\section{Reading pitch walk from diffraction orders}

Spacer patterning places two tungsten lines in each mandrel period $P$. Pitch walk means that the centre spacings alternate between $P/2+d$ and $P/2-d$, so $|d|$ is half the difference between neighbouring spacings. This page infers $|d|$ and the line width $w$ from four diffraction counts.

\subsection{The problem}

A grating with $P=$ 100 nm is measured by X-ray scattering in transmission. Order $n$ has the in-plane momentum transfer $2\pi n/P$, and each order is read at zero vertical momentum transfer. All orders get the same exposure and are summed over their peaks. The counts below are made up for this exercise and are whole numbers.

\begin{center}
\begin{tabular}{lr}
Order $n$ & Count $N_n$ \\
\hline
1 & 1182 \\
2 & 100020 \\
3 & 163 \\
4 & 9074 \\
\end{tabular}
\end{center}

Find $|d|$ and $w$, with their standard deviations, and test the model against a count that the fit has not used.

The premises are:
\begin{itemize}
\item Scattering is kinematic: each photon scatters at most once, and amplitudes from the lines add.
\item The lines are identical, straight and rectangular in section, and the grating repeats exactly with period $P$.
\item The lines don't overlap, and $|d|<P/8$.
\item The counts are independent and Poisson distributed, with no background.
\end{itemize}

\subsection{From two lines to the intensities}

Put one line at $x=0$ and the other at $x=P/2+d$. Let $F_n$ be the Fourier coefficient of the line at the origin, with the phase convention $e^{-2\pi i n x/P}$. The second line contributes the same coefficient times a phase, so the amplitude of order $n$ is
\begin{equation}
A_n=F_n\left[1+(-1)^n e^{-2\pi i n d/P}\right].
\end{equation}
Its squared modulus is $2|F_n|^2[1+(-1)^n\cos(2\pi n d/P)]$, and the half-angle formulas give
\begin{equation}
|A_n|^2=
\begin{cases}
4|F_n|^2\sin^2(\pi n d/P), & n \text{ odd},\\
4|F_n|^2\cos^2(\pi n d/P), & n \text{ even}.
\end{cases}
\label{eq:orders}
\end{equation}
At $d=0$ the odd orders vanish, because the true period is then $P/2$. Replacing $d$ by $-d$ changes nothing in \eqref{eq:orders}: it exchanges the two spacings, which shifts the same grating by one line. The data therefore determine $|d|$ and not a sign.

For a rectangular line, $F_n$ is proportional to $\sin(\pi n w/P)/n$. Define
\begin{equation}
\psi=\frac{\pi |d|}{P},\qquad u=\frac{\pi w}{P}.
\end{equation}
The expected counts are then
\begin{equation}
\bar N_n=K\,\frac{\sin^2 (nu)}{n^2}\times
\begin{cases}
\sin^2 (n\psi), & n \text{ odd},\\
\cos^2 (n\psi), & n \text{ even}.
\end{cases}
\label{eq:counts}
\end{equation}
The factor $K$ contains the exposure, the line height and the scattering contrast of the tungsten. At zero vertical momentum transfer it is common to all orders, so it cancels from ratios of counts.

When $n\psi\to0$ for odd $n$, \eqref{eq:counts} becomes $\bar N_n\to K\sin^2(nu)\,\psi^2$. Weak odd orders thus grow as $d^2$, with a coefficient that depends on the line width. A value of $|d|$ needs a value of $w$ as well.

\subsection{Two ratios for two unknowns}

Take $r=N_1/N_2$ and $q=N_4/N_2$. Setting the counts equal to their expected values and using $\sin 2u=2\sin u\cos u$ and $\sin 4u=2\sin 2u\cos 2u$ gives
\begin{equation}
r=\frac{\sin^2\psi}{\cos^2 u\,\cos^2 2\psi},\qquad
q=\frac{\cos^2 2u\,\cos^2 4\psi}{\cos^2 2\psi}.
\label{eq:ratios}
\end{equation}
Since $|d|<P/8$, both $\cos2\psi$ and $\cos4\psi$ are positive. The square root of the second equation leaves one undetermined sign $s=\pm1$, the sign of $\cos 2u$:
\begin{equation}
\cos 2u=s\sqrt q\,\frac{\cos 2\psi}{\cos 4\psi}.
\label{eq:width}
\end{equation}
The choice $s=+1$ means $w<P/4$, and $s=-1$ means $w>P/4$. Inserting $\cos^2u=(1+\cos2u)/2$ into the first ratio leaves one equation for $\psi$:
\begin{equation}
\frac{\sin^2\psi}{\cos^2 2\psi}-\frac r2\left[1+s\sqrt q\,\frac{\cos2\psi}{\cos4\psi}\right]=0.
\label{eq:root}
\end{equation}

Each sign gives at most one solution here. To see this, write $y=\cos2\psi$, with $1/\sqrt2<y\le1$, and call the left side $G(y)$. Its derivative is
\begin{equation}
\frac{dG}{dy}=-\frac{2-y}{2y^3}+\frac{s\,r\sqrt q}{2}\,\frac{2y^2+1}{(2y^2-1)^2}.
\end{equation}
For $s=-1$ both terms are negative, so $G$ is monotonic. For $s=+1$, the condition $\cos2u\le1$ requires $2y^2-1\ge\sqrt q\,y$. The second term is then less than $2r/\sqrt q$, while the first has a magnitude of at least $1/2$. Hence $G$ is monotonic if $4r<\sqrt q$. The data give $4r=$ 0.0473 and $\sqrt q=$ 0.301, so the condition is met.

For small $\psi$, \eqref{eq:root} has the leading-order solution
\begin{equation}
|d|\simeq\frac P\pi\sqrt{\frac{r\,(1+s\sqrt q)}{2}}.
\label{eq:leading}
\end{equation}
This shows how the choice of $s$ enters the inferred walk: the narrower line requires the larger walk.

\subsection{The third order chooses the branch}

The identity $\sin3x=\sin x\,(1+2\cos2x)$ turns \eqref{eq:counts} into a prediction for the count not yet used:
\begin{equation}
M_3=\frac{N_1}{9}\,(1+2\cos2u)^2(1+2\cos2\psi)^2.
\label{eq:third}
\end{equation}
It depends on the sign of $\cos2u$, which the even orders have lost. Solving \eqref{eq:root} numerically for each sign, then finding $w$ from \eqref{eq:width}, gives:

\begin{center}
\begin{tabular}{lrr}
Quantity & $s=-1$ & $s=+1$ \\
\hline
$|d|$ (nm) & 2.02 & 2.77 \\
$w$ (nm) & 30.0 & 19.9 \\
Predicted $M_3$ & 171 & 3080 \\
\end{tabular}
\end{center}

Both columns reproduce $N_1$, $N_2$ and $N_4$. The third count is 163, which favours $s=-1$. How strongly it does so follows from the errors.

The expected fourth order matches its measured count at two line widths, whereas the expected third order comes close to its measured count only near the larger one. Both are plotted against $w$ for $P=$ 100 nm, with $|d|$ and $K$ adjusted at each width to reproduce $N_1=$ 1182 and $N_2=$ 100020. The vertical lines mark the two solutions.

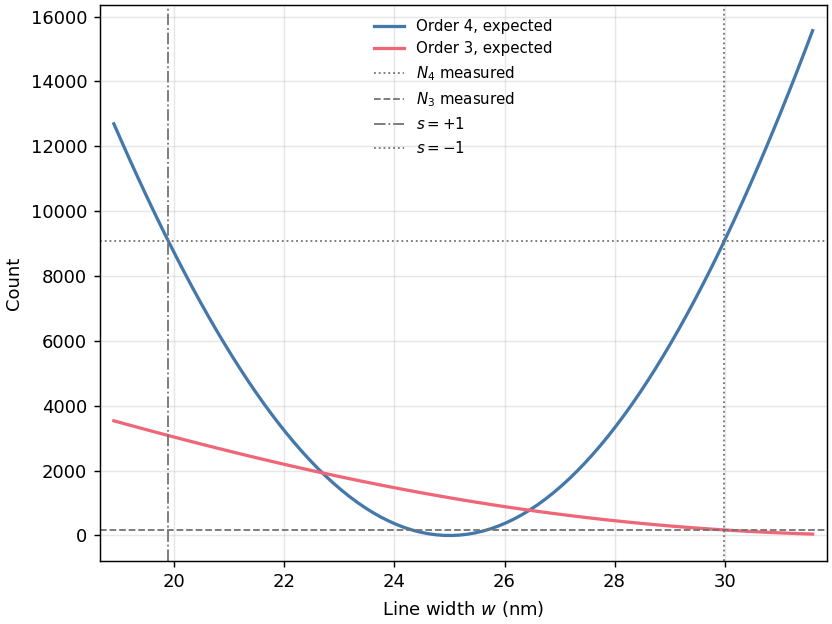

\subsection{How count errors reach the parameters}

Let $\varepsilon_n=\delta N_n/N_n$ be a small relative error in a count. Taking the logarithms of \eqref{eq:ratios} and differentiating gives
\begin{equation}
\begin{aligned}
a\,\delta\psi+b\,\delta u&=\varepsilon_1-\varepsilon_2,\\
e\,\delta\psi+f\,\delta u&=\varepsilon_4-\varepsilon_2,
\end{aligned}
\end{equation}
with the coefficients
\begin{equation}
\begin{aligned}
a&=2\cot\psi+4\tan2\psi, & b&=2\tan u,\\
e&=4\tan2\psi-8\tan4\psi, & f&=-4\tan2u.
\end{aligned}
\end{equation}
With $D=af-be$, the solution is
\begin{equation}
\begin{aligned}
\delta\psi&=\frac{f\varepsilon_1+(b-f)\varepsilon_2-b\varepsilon_4}{D},\\
\delta u&=\frac{-e\varepsilon_1+(e-a)\varepsilon_2+a\varepsilon_4}{D}.
\end{aligned}
\label{eq:linear}
\end{equation}
The three coefficients in each line sum to zero, so a common relative error, such as a wrong exposure, moves neither parameter.

A Poisson count has a variance equal to its mean. Estimating that mean by the count makes the variance of $\varepsilon_n$ equal to $1/N_n$. Since the counts are independent, the variances add:
\begin{equation}
\begin{aligned}
\sigma_d&=\frac{P}{\pi|D|}\sqrt{\frac{f^2}{N_1}+\frac{(b-f)^2}{N_2}+\frac{b^2}{N_4}},\\
\sigma_w&=\frac{P}{\pi|D|}\sqrt{\frac{e^2}{N_1}+\frac{(a-e)^2}{N_2}+\frac{a^2}{N_4}}.
\end{aligned}
\label{eq:sigma}
\end{equation}
On the branch $s=-1$ these are $\sigma_d=$ 0.029 nm and $\sigma_w=$ 0.028 nm. The first order supplies 98.7\% of the variance of $|d|$.

\subsection{Testing the branch}

The prediction $M_3$ inherits errors from the fitted counts. Define
\begin{equation}
g=\frac{8\sin2u}{1+2\cos2u},\qquad h=\frac{8\sin2\psi}{1+2\cos2\psi}.
\end{equation}
Differentiating the logarithm of \eqref{eq:third} gives $\delta M_3/M_3=\varepsilon_1-g\,\delta u-h\,\delta\psi$. With \eqref{eq:linear} this becomes $k_1\varepsilon_1+k_2\varepsilon_2+k_4\varepsilon_4$, where
\begin{equation}
\begin{aligned}
k_1&=1+\frac{ge-hf}{D},\\
k_2&=\frac{g(a-e)+h(f-b)}{D},\\
k_4&=\frac{hb-ga}{D}.
\end{aligned}
\end{equation}
The measured $N_3$ is independent of the fit. Its own Poisson variance, estimated by $M_3$, therefore adds to the variance of the prediction:
\begin{equation}
z=\frac{N_3-M_3}{\sqrt{M_3+M_3^2\left(k_1^2/N_1+k_2^2/N_2+k_4^2/N_4\right)}}.
\end{equation}
For $s=-1$ the result is $|z|=$ 0.58, less than one standard deviation. For $s=+1$ it is $|z|=$ 27. The second branch is rejected, and the answer is
\begin{equation}
|d|=\text{2.02}\pm\text{0.03}\ \text{nm},\qquad
w=\text{29.99}\pm\text{0.03}\ \text{nm}.
\end{equation}
The leading-order formula \eqref{eq:leading} would have given $|d|=$ 2.05 nm.

\subsection{Counting noise and an overlooked floor}

As $\psi\to0$, the coefficient of $\varepsilon_1$ in \eqref{eq:linear} tends to $\psi/2$. The first order's contribution to the error is then $\sigma_d\simeq|d|/(2\sqrt{N_1})$. Since $\bar N_1\to K\sin^2u\,\psi^2$, this becomes
\begin{equation}
\sigma_d\simeq\frac{P}{2\pi\sqrt K\,\sin u},
\end{equation}
which doesn't contain $d$. At fixed exposure and width, a smaller walk thus has the same absolute counting error from this order and a larger relative one. The premise is that $N_1$ remains large enough for its relative error to be small.

A constant floor acts differently. Suppose that each count contains $B$ background counts which nobody subtracted. Setting $\varepsilon_n=B/N_n$ in \eqref{eq:linear} gives the shift of the inferred walk:
\begin{equation}
\Delta|d|=\frac{PB}{\pi D}\left[\frac f{N_1}+\frac{b-f}{N_2}-\frac b{N_4}\right].
\end{equation}
For an assumed floor of $B=$ 60 counts, this linear estimate is 0.048 nm, which exceeds $\sigma_d$. The inferred walk is then too large. In the small-walk limit the first term gives $\Delta|d|\simeq|d|B/(2N_1)$, which is $B/\sqrt{N_1}$ times the counting error from the first order. A floor therefore matters more than that counting error once $B>\sqrt{N_1}$, which is 34 counts here.

\subsection{Check against the values behind the data}

The counts were made from \eqref{eq:counts} with $|d|=$ 2 nm, $w=$ 30 nm and $K=$ 450000. Each was then moved by less than the square root of its expected value and written as a whole number. The inferred $|d|$ and $w$ both lie within one standard deviation of the values used.